\section*{Radial release time from a circular access hole}

\subsection*{Model and conventions}

A thin copper layer lies between an oxide floor and an oxide cap. A circular access hole of radius $a$ passes through the cap and the layer. Ferric chloride solution fills the hole and dissolves the copper sideways, so that a circular front of radius $r(t)$ moves outward below the cap. The copper forms a disk concentric with the hole, and its outer edge is bounded by oxide. The cap is released when the front reaches that edge. The task is to find the time $t$ at which the front reaches a given radius $r$.

The model takes the overall reaction as
\begin{equation}
\mathrm{Cu}+2\,\mathrm{Fe}^{3+}\rightarrow \mathrm{Cu}^{2+}+2\,\mathrm{Fe}^{2+},
\end{equation}
with ferric iron as the sole oxidant. The symbol $c(\rho,t)$ denotes the concentration of ferric iron at distance $\rho$ from the hole axis, and $D$ is its diffusion coefficient. The symbol $N$ denotes the amount of ferric iron consumed per unit volume of copper. With $n$ for the amount of copper per unit volume, the reaction gives $N=2n$. The rate constant $k$ has the dimension of a velocity: the front consumes ferric iron at the rate $kc(r,t)$ per unit area.

The oxides neither dissolve nor let the solution through. The concentration and the front position are uniform across the layer thickness $h$. The liquid is at rest, and the concentration at the hole edge is held at $c_b$.

The quasi-steady limit follows from scaled variables. Put $C=c/c_b$, $x=\rho/a$, $X=r/a$, $T=Dc_bt/(Na^2)$ and $\varepsilon=c_b/N$. Ferric iron that reaches the front feeds the reaction and also fills the newly opened space to the local concentration. Diffusion and the balance at the front then read
\begin{equation}
\varepsilon\frac{\partial C}{\partial T}=\frac1x\frac{\partial}{\partial x}\left(x\frac{\partial C}{\partial x}\right),\qquad
-\left.\frac{\partial C}{\partial x}\right|_{x=X}=(1+\varepsilon C)\frac{dX}{dT}.
\end{equation}
Both storage terms carry the factor $\varepsilon$. The limit $\varepsilon\to0$, with $ka/D$ fixed, removes them. In the original variables the problem becomes
\begin{equation}
\frac{\partial}{\partial\rho}\left(\rho\frac{\partial c}{\partial\rho}\right)=0\quad (a<\rho<r(t)),\qquad c(a,t)=c_b,
\label{eq:bulk}
\end{equation}
\begin{equation}
-D\left.\frac{\partial c}{\partial\rho}\right|_{\rho=r}=k\,c(r,t)=N\frac{dr}{dt},\qquad r(0)=a.
\label{eq:front}
\end{equation}

The result to be derived is
\begin{equation}
t=\frac{N}{c_b}\left\{\frac{r-a}{k}+\frac1D\left[\frac{r^2}{2}\ln\frac ra-\frac{r^2-a^2}{4}\right]\right\}.
\label{eq:result}
\end{equation}

\subsection*{Route 1: steady profile, then motion of the front}

This route fixes the front at radius $r$, finds the concentration in space, and then lets the front move.

\textbf{Step 1: the profile.} Equation \eqref{eq:bulk} says that $\rho\,\partial c/\partial\rho$ does not depend on $\rho$. Call its value $-G$. One integration from the hole edge gives
\begin{equation}
c(\rho)=c_b-G\ln\frac{\rho}{a}.
\end{equation}

\textbf{Step 2: the surface concentration.} The diffusive flux at the front is $DG/r$. Setting it equal to the consumption rate gives
\begin{equation}
\frac{DG}{r}=k\left(c_b-G\ln\frac ra\right),\qquad
G=\frac{k\,r\,c_b}{D+k\,r\ln(r/a)}.
\end{equation}
Inserting $G$ into the profile at $\rho=r$ gives
\begin{equation}
c(r)=\frac{c_b}{1+(k r/D)\ln(r/a)}.
\label{eq:surface}
\end{equation}

\textbf{Step 3: the front speed.} The last equality in \eqref{eq:front} turns this concentration into a speed:
\begin{equation}
\frac{dr}{dt}=\frac{k c_b}{N}\,\frac{1}{1+(k r/D)\ln(r/a)}.
\label{eq:speed}
\end{equation}
The speed is positive for $r\ge a$, so $r$ increases with time and the relation can be inverted to give $t$ as a function of $r$. The speed also falls as the front advances, because $r\ln(r/a)$ grows with $r$.

\textbf{Step 4: the time.} Separating variables gives
\begin{equation}
t=\frac{N}{c_b}\int_a^r\left[\frac1k+\frac{r'}{D}\ln\frac{r'}{a}\right]dr'.
\label{eq:integral}
\end{equation}
The first term integrates to $(r-a)/k$. The second is integrated by parts:
\begin{equation}
\int_a^r r'\ln\frac{r'}{a}\,dr'
=\left[\frac{r'^2}{2}\ln\frac{r'}{a}\right]_a^r-\int_a^r\frac{r'}{2}\,dr'
=\frac{r^2}{2}\ln\frac ra-\frac{r^2-a^2}{4}.
\end{equation}
Together the two terms give \eqref{eq:result}.

\subsection*{Route 2: accumulated exposure at a fixed radius}

This route reverses the order. It integrates over time at each fixed radius first, and then over space. It needs neither the concentration profile nor the front speed as a function of $r$.

\textbf{Step 1: definitions.} Let $\tau(\rho)$ be the time at which the front arrives at radius $\rho$, so that $\tau(a)=0$ and $\tau(r)=t$. Define the exposure, which is the concentration accumulated at $\rho$ since the front arrived there:
\begin{equation}
u(\rho,t)=\int_{\tau(\rho)}^{t}c(\rho,s)\,ds.
\end{equation}
At the hole edge the concentration is $c_b$ from the start, so $u(a,t)=c_bt$. At the front the integration interval has zero length, so $u(r,t)=0$. The release time is therefore known once the difference in $u$ between hole and front is known.

\textbf{Step 2: conditions at arrival.} The front speed at radius $\rho$ is $1/\tau'(\rho)$. At the moment of arrival, the two equalities in \eqref{eq:front} give
\begin{equation}
\tau'(\rho)\,c(\rho,\tau(\rho))=\frac Nk,\qquad
-\tau'(\rho)\left.\frac{\partial c}{\partial\rho}\right|_{s=\tau(\rho)}=\frac ND.
\label{eq:arrival}
\end{equation}
Both right-hand sides are constants.

\textbf{Step 3: slope of the exposure.} Differentiation of $u$ acts on the integrand and on the lower limit. With the first relation in \eqref{eq:arrival},
\begin{equation}
\rho\frac{\partial u}{\partial\rho}=g(\rho,t)-\frac{N\rho}{k},\qquad
g(\rho,t)=\int_{\tau(\rho)}^{t}\rho\,\frac{\partial c}{\partial\rho}(\rho,s)\,ds.
\end{equation}

\textbf{Step 4: the accumulated flux.} Differentiate $g$ in the same way. The integrand contributes zero by \eqref{eq:bulk}, and the lower limit contributes through the second relation in \eqref{eq:arrival}:
\begin{equation}
\frac{\partial g}{\partial\rho}=\frac{N\rho}{D}.
\end{equation}
At the front $g(r,t)=0$, again because the time interval has zero length. Hence
\begin{equation}
g(\rho,t)=-\frac{N}{2D}\left(r^2-\rho^2\right).
\end{equation}
This is a balance of amounts. The ferric iron that has crossed radius $\rho$ outward since the front passed is $-2\pi hDg=N\pi h(r^2-\rho^2)$, which equals the amount needed to dissolve the copper between $\rho$ and $r$.

\textbf{Step 5: integration over radius.} The slope is now explicit:
\begin{equation}
\frac{\partial u}{\partial\rho}=-\frac Nk-\frac{N}{2D}\left(\frac{r^2}{\rho}-\rho\right).
\end{equation}
Integrating from $\rho$ to $r$ and using $u(r,t)=0$ gives
\begin{equation}
u(\rho,t)=N\left\{\frac{r-\rho}{k}+\frac1D\left[\frac{r^2}{2}\ln\frac r\rho-\frac{r^2-\rho^2}{4}\right]\right\}.
\end{equation}
At $\rho=a$ the left side is $c_bt$. Division by $c_b$ gives \eqref{eq:result}.

\subsection*{What each route assumes}

Both routes start from \eqref{eq:bulk} and \eqref{eq:front}, and thus share these premises:
\begin{itemize}
\item circular symmetry, with concentration and front position uniform across the layer thickness;
\item liquid at rest, and oxides that neither dissolve nor pass solution;
\item constant $D$, $k$, $N$ and $c_b$;
\item a reaction of first order in ferric iron, without a reverse reaction;
\item the quasi-steady limit $c_b/N\to0$.
\end{itemize}

\textbf{Route 1} also uses the explicit logarithmic profile. It needs a flux balance that can be solved for the surface concentration at each front position. The first-order law makes this balance linear. That the front moves steadily outward is a consequence of \eqref{eq:speed} and needs no separate premise.

\textbf{Route 2} takes as a premise that the front passes each radius once, at a finite and nonzero speed, so that $\tau(\rho)$ exists and has a derivative. It also needs $c$ to be smooth enough for differentiation under the time integral. The first-order law enters at a different place: it makes $\tau'c$ at arrival equal to the constant $N/k$. For a rate $k_mc^m$ this product would be $Nc^{1-m}/k_m$, which for $m\ne1$ depends on the unknown surface concentration.

One premise can be relaxed in both routes. If $c_b$ varies with time, the speed in Route 1 is proportional to $c_b(t)$, and the exposure at the hole edge in Route 2 is $\int_0^tc_b\,ds$. In either case this integral replaces the product $c_bt$.

\subsection*{Reading the result}

Write $s=r-a$ for the undercut length and
\begin{equation}
F(r)=\frac{r^2}{2}\ln\frac ra-\frac{r^2-a^2}{4},
\end{equation}
so that $t=t_R+t_D$ with $t_R=Ns/(c_bk)$ and $t_D=NF/(c_bD)$. The reaction time and the diffusion time add. For $D\to\infty$ the first remains, and for $k\to\infty$ the second. The layer thickness $h$ has cancelled, because the supply cross-section and the front area are both proportional to it.

\textbf{Comparison with a straight slot.} For an undercut short compared with $a$, expansion gives
\begin{equation}
F=\frac{s^2}{2}+\frac{s^3}{6a}+\dots
\end{equation}
The first term is the value for a straight slot of length $s$ with a flat front. For every $s>0$ the radial value is larger. To see this, note that $dF/dr=r\ln(r/a)$ and that this slope exceeds $r-a$ for $r>a$: the two are equal at $r=a$, and their difference has the derivative $\ln(r/a)>0$. The reason is geometric: the front grows longer while the supply still has to pass the circumference of the hole.

\textbf{Effect of the hole radius.} At fixed final radius $r$,
\begin{equation}
\frac{\partial t}{\partial a}=-\frac{N}{c_b}\left[\frac1k+\frac{r^2-a^2}{2aD}\right].
\label{eq:hole}
\end{equation}
A larger hole shortens the release. The gain per unit of added radius falls as $a$ grows, because $(r^2-a^2)/(2a)$ decreases with $a$.

\subsection*{Worked example}

The model layer has an assumed copper density $n$ of 0.14 mol/cm$^3$, an assumed diffusion coefficient of 500 $\mu$m$^2$/s and an assumed rate constant of 10 $\mu$m/s. The solution holds 0.001 mol/cm$^3$ of ferric iron. The hole radius is 2 $\mu$m and the copper disk has a radius of 30 $\mu$m. All times below belong to this model.

The stoichiometry gives $N=2n$, or 0.280 mol/cm$^3$, and the ratio $c_b/N$ is 0.00357. The initial front speed $kc_b/N$ is 35.7 nm/s. Equations \eqref{eq:result} and \eqref{eq:speed} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ ($\mu$m) & $t_R$ (s) & $t_D$ (s) & $t$ (s) & speed (nm/s)\\
\hline
5 & 84 & 3.47 & 87.5 & 32.7\\
10 & 224 & 31.6 & 256 & 27.0\\
20 & 504 & 202 & 706 & 18.6\\
30 & 784 & 557 & 1341 & 13.6\\
\hline
\end{tabular}
\end{center}

The disk is released after 1341 s. Diffusion accounts for 41.5 per cent of this time. A straight slot of the same undercut length would have a diffusion time of 220 s instead of 557 s.

The reaction time is compared with the diffusion time, radial and for a straight slot of the same undercut length, as the disk radius varies at a fixed hole radius of 2 $\mu$m and with $k$, $D$, $N$ and $c_b$ as above. The reaction time grows linearly, and the radial diffusion time overtakes it only for disks larger than the one of 30 $\mu$m considered here. The slot's diffusion time stays below both throughout the plotted range.

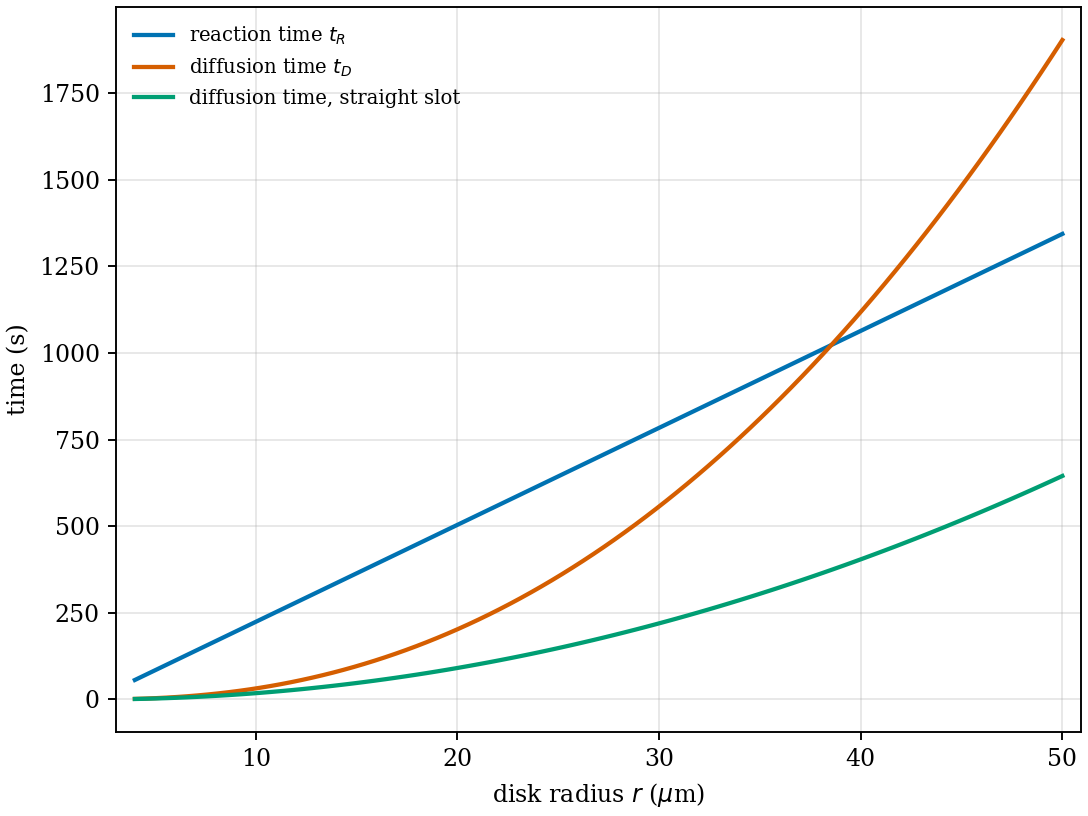

The front has half its initial speed where $(kr/D)\ln(r/a)=1$. The numerical root of this equation is $r=$ 21.2 $\mu$m, which lies inside the disk.

Now enlarge the hole to a radius of 4 $\mu$m and keep the disk radius. The release time becomes 1112 s, a gain of 229 s. Equation \eqref{eq:hole} gives an initial gain of 153 s per $\mu$m of added hole radius. Multiplying this by the full change in radius overstates the gain, as the decreasing slope requires.

\subsection*{Finding $k$ and $D$ from two readings}

Equation \eqref{eq:result} is linear in $1/k$ and $1/D$. Let the front reach $r_1$ at $t_1$ and $r_2>r_1$ at $t_2$, and put $b_i=c_bt_i/N$, $s_i=r_i-a$ and $F_i=F(r_i)$. Then $b_i=s_i/k+F_i/D$ for $i=1,2$, and elimination gives
\begin{equation}
\frac1k=\frac{b_1F_2-b_2F_1}{\Delta},\qquad
\frac1D=\frac{s_1b_2-s_2b_1}{\Delta},\qquad
\Delta=s_1F_2-s_2F_1.
\end{equation}
The ratio $F/s$ is the mean of $r'\ln(r'/a)$ over the interval from $a$ to $r$. The integrand increases with $r'$, so its mean increases with $r$. Hence $\Delta>0$, and the two readings determine both parameters. Both come out positive and finite under the condition
\begin{equation}
\frac{s_2}{s_1}<\frac{t_2}{t_1}<\frac{F_2}{F_1}.
\end{equation}
A pair of readings outside this window contradicts the model.

As an exercise, take the same solution, the same $N$ and the original hole. The made-up readings are 300 s at 10 $\mu$m and 1500 s at 30 $\mu$m. The time ratio is 5, and the window runs from 3.50 to 17.6, so the readings are admissible. The solution is a rate constant of 8.35 $\mu$m/s and a diffusion coefficient of 496 $\mu$m$^2$/s. Inserting these two values in \eqref{eq:result} returns both readings.